## How the Early voltage of a graded SiGe base responds to changes

A precision current source takes its output from the collector of an npn transistor whose base–emitter voltage $V_{BE}$ is held fixed. Its current then depends on the collector–base reverse voltage $V_{CB}$ through the Early voltage, defined here as the positive quantity

$$V_A = J_C\left(\frac{\partial J_C}{\partial V_{CB}}\right)^{-1}_{V_{BE}} .$$

The fractional current slope is $1/V_A$, so a larger $V_A$ means a better source. The question is how $V_A$ responds when one feature of a SiGe base is changed.

### The result and its premises

The neutral base extends from $x=0$ at the emitter side to $x=W$ at the collector side. It has uniform, fully ionised acceptor doping $N$ and uniform electron diffusivity $D_n$. The bandgap falls linearly by a total $\Delta$ from $x=0$ to $x=W$, and the effective densities of states are uniform along the base. Hence

$$n_i^2(x)=n_i^2(0)\,e^{ux/W},\qquad u=\frac{\Delta}{k_BT}.$$

Further premises are Boltzmann statistics, low injection (hole density $p=N$), no recombination in the base, a flat hole quasi-Fermi level, and a vanishing electron density at $x=W$. The edge $x=0$ stays in place when $V_{CB}$ changes.

Let $\varphi=pn/n_i^2$, with $n$ the electron density. The gradient of the electron quasi-Fermi level and the Einstein relation give the collector current density

$$J_C=-\,\frac{qD_n n_i^2}{N}\,\frac{d\varphi}{dx}.$$

Without recombination $J_C$ is the same at every $x$. Dividing by $D_nn_i^2/N$ and integrating from $\varphi(0)=e^{qV_{BE}/k_BT}$ to $\varphi(W)=0$ gives

$$J_C=\frac{q\,e^{qV_{BE}/k_BT}}{G(W)},\qquad G(W)=\int_0^W\frac{N}{D_n n_i^2(x)}\,dx .$$

A rise of $V_{CB}$ moves the collector-side edge inwards. If $C$ is the collector depletion capacitance per area, the acceptor charge uncovered per volt is $C$, so

$$-\frac{dW}{dV_{CB}}=\lambda=\frac{C}{qN}.$$

The germanium profile is fixed in space. The derivative of $G$ with respect to $W$ is therefore its integrand at the edge, and

$$V_A=\frac{G(W)}{\lambda\,G'(W)}=\frac1\lambda\int_0^W\frac{n_i^2(W)}{n_i^2(x)}\,dx .$$

The matched silicon base has $\Delta=0$ and the same $N$, $W$, $C$ and $T$. Its Early voltage is $V_{A,\mathrm{Si}}=W/\lambda$. With $y=x/W$ the ratio of the two is

$$R(u)=\frac{V_A}{V_{A,\mathrm{Si}}}=\int_0^1e^{u(1-y)}dy=\frac{e^u-1}{u}=\frac{e^u\left(1-e^{-u}\right)}{u}.$$

The formula holds for either sign of $u$, with $R(0)=1$ as its limit.

### The reference source

The source works at 400 K. Its transistor is a model system with an assumed grading $\Delta=$ 90 meV, an assumed neutral base width $W=$ 60 nm and an assumed edge shift $\lambda=$ 3 nm/V. These give

- $u=$ 2.61 and $R=$ 4.83;
- $V_{A,\mathrm{Si}}=$ 20 V for the matched silicon base;
- $V_A=$ 96.6 V for the graded base.

All numbers below belong to this model.

### Question

Each change starts from the reference source. Quantities that are not named keep their values, including $\lambda$, and $V_{BE}$ is reset so that the output current is the same as before. What are the sign and the size of the change in $V_A$?

- **(a)** The source is cooled to 300 K.
- **(b)** The grading is reduced to 60 meV.
- **(c)** The grading is reversed, so that the gap is narrowest at the emitter side.
- **(d)** The gap is lowered by a further 50 meV uniformly across the base.
- **(e)** The base is widened to 72 nm with the same total $\Delta$.
- **(f)** The base is widened to 72 nm with the same gap slope $\Delta/W$.

### Prediction by reasoning

The integral $G$ is a sum over thin slices of the base, each with weight $1/n_i^2(x)$. A rise of $V_{CB}$ removes slices at the collector edge. The ratio $R$ is the mean slice weight divided by the weight of the edge slice. Since $V_A=(W/\lambda)R$, anything that makes the edge slice lighter relative to the mean at given $W$ and $\lambda$ raises $V_A$.

For the size, take the logarithmic sensitivity

$$s(u)=\frac{d\ln R}{d\ln u}=\frac{u}{1-e^{-u}}-1 .$$

For $u>0$ it is positive, because $u>1-e^{-u}$. Its derivative is

$$\frac{ds}{du}=\frac{1-e^{-u}-u\,e^{-u}}{\left(1-e^{-u}\right)^2},$$

which is also positive, because $e^u>1+u$. So $\ln R$ is a convex function of $\ln u$ and lies above its tangents. For a change from $u$ to another positive value $u'$ this means

$$\frac{R(u')}{R(u)}>\left(\frac{u'}{u}\right)^{s(u)} .$$

The power law on the right is thus a lower bound on the new ratio, whether $u$ rises or falls. At the reference point $s=$ 1.82.

**(a) Cooling: up.** The gap profile is unchanged, but the Boltzmann factors become steeper and the edge slice becomes lighter relative to the mean. Since $u\propto1/T$, the bound says that $V_A$ is multiplied by more than 1.69.

**(b) Weaker grading: down.** The slice weights become more equal. The bound says that $V_A$ keeps more than a fraction 0.478 of its reference value.

**(c) Reversed grading: down, to below the silicon value.** The edge slice is now the heaviest one. Replacing $u$ by $-u$ and then $y$ by $1-y$ in the integral gives

$$R(-u)=\int_0^1e^{-u(1-y)}dy=e^{-u}\int_0^1e^{u(1-y)}dy=e^{-u}R(u).$$

The factor is $e^{-u}$, the Boltzmann factor of the full grading.

**(d) Uniform lowering: no change.** Every slice weight is divided by the same number, which cancels between $G$ and $G'$. At fixed $V_{BE}$ the current would rise by the factor $e^{\delta/k_BT}$, where $\delta$ is the uniform lowering. Resetting $V_{BE}$ removes that rise, and $V_A$ contains no $V_{BE}$ once $W$ and $\lambda$ are given.

**(e) Wider base, same $\Delta$: up in proportion to $W$.** The ratio $R$ depends on $\Delta/k_BT$ and is unchanged. The silicon reference $W/\lambda$ grows with the width, and $V_A$ grows by the same factor.

**(f) Wider base, same slope: up, and by more than in (e).** The silicon reference grows as before, and the total grading now grows in proportion to $W$ as well. The sensitivity of $V_A$ to $W$ is $1+s$, so the bound on the factor is $(W'/W)^{1+s}=$ 1.67, with $W'$ the new width.

### Prediction by calculation

Cases (a) and (b) follow from $R(u)$ with the new $u$. In case (f), $u'=uW'/W$, and the width in $V_{A,\mathrm{Si}}$ cancels against the width in $u'$:

$$\frac{V_A'}{V_A}=\frac{W'}{W}\,\frac{R(u')}{R(u)}=\frac{e^{uW'/W}-1}{e^u-1}.$$

The table lists the results. The factor is the new $V_A$ divided by the reference value, and the last column is $1/V_A$ expressed in percent per volt.

| Case | $u$ | $R$ | $V_A$ (V) | Factor | Current slope (%/V) |
|---|---|---|---|---|---|
| Reference | 2.61 | 4.83 | 96.6 | 1 | 1.04 |
| (a) cooled | 3.48 | 9.05 | 181 | 1.87 | 0.553 |
| (b) weaker grading | 1.74 | 2.70 | 54.0 | 0.559 | 1.85 |
| (c) reversed grading | −2.61 | 0.355 | 7.10 | 0.0735 | 14.1 |
| (d) uniform lowering | 2.61 | 4.83 | 96.6 | 1 | 1.04 |
| (e) wider, same $\Delta$ | 2.61 | 4.83 | 116 | 1.20 | 0.863 |
| (f) wider, same slope | 3.13 | 7.00 | 168 | 1.74 | 0.595 |

The signs agree with the reasoning, and the factors in (a), (b) and (f) lie above their bounds. In case (d) the current at fixed $V_{BE}$ would have risen by a factor 4.27, while the fractional slope stays the same.

The total grading $\Delta$ is varied in the plot of $V_A$ at 400 K and 300 K, with $W=$ 60 nm and $\lambda=$ 3 nm/V held fixed; negative values stand for a reversed grading. Both curves rise with $\Delta$ and cross at $\Delta=0$, where $V_A$ has the silicon value of 20 V. Cooling therefore raises $V_A$ when the gap narrows towards the collector and lowers it when the grading is reversed.

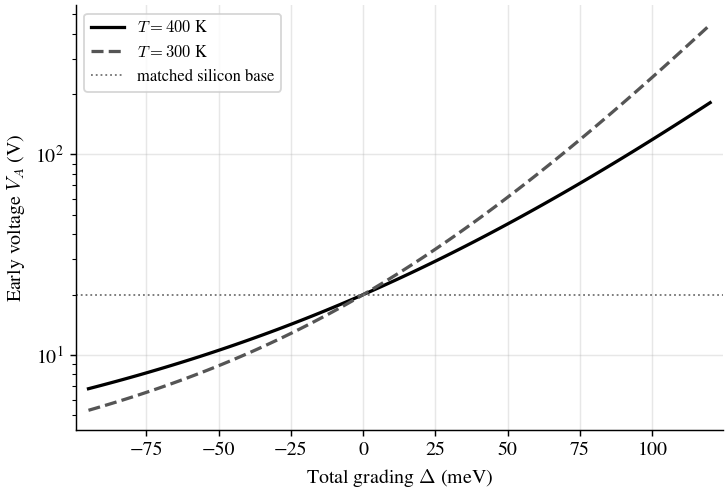

Of the six changes, cooling gives the largest rise of $V_A$ and reversal the largest fall. Cases (e) and (f) have the same final width. Their difference comes from the extra grading in (f), which raises the total from 90 meV to 108 meV and multiplies $V_A$ by a further factor 1.45.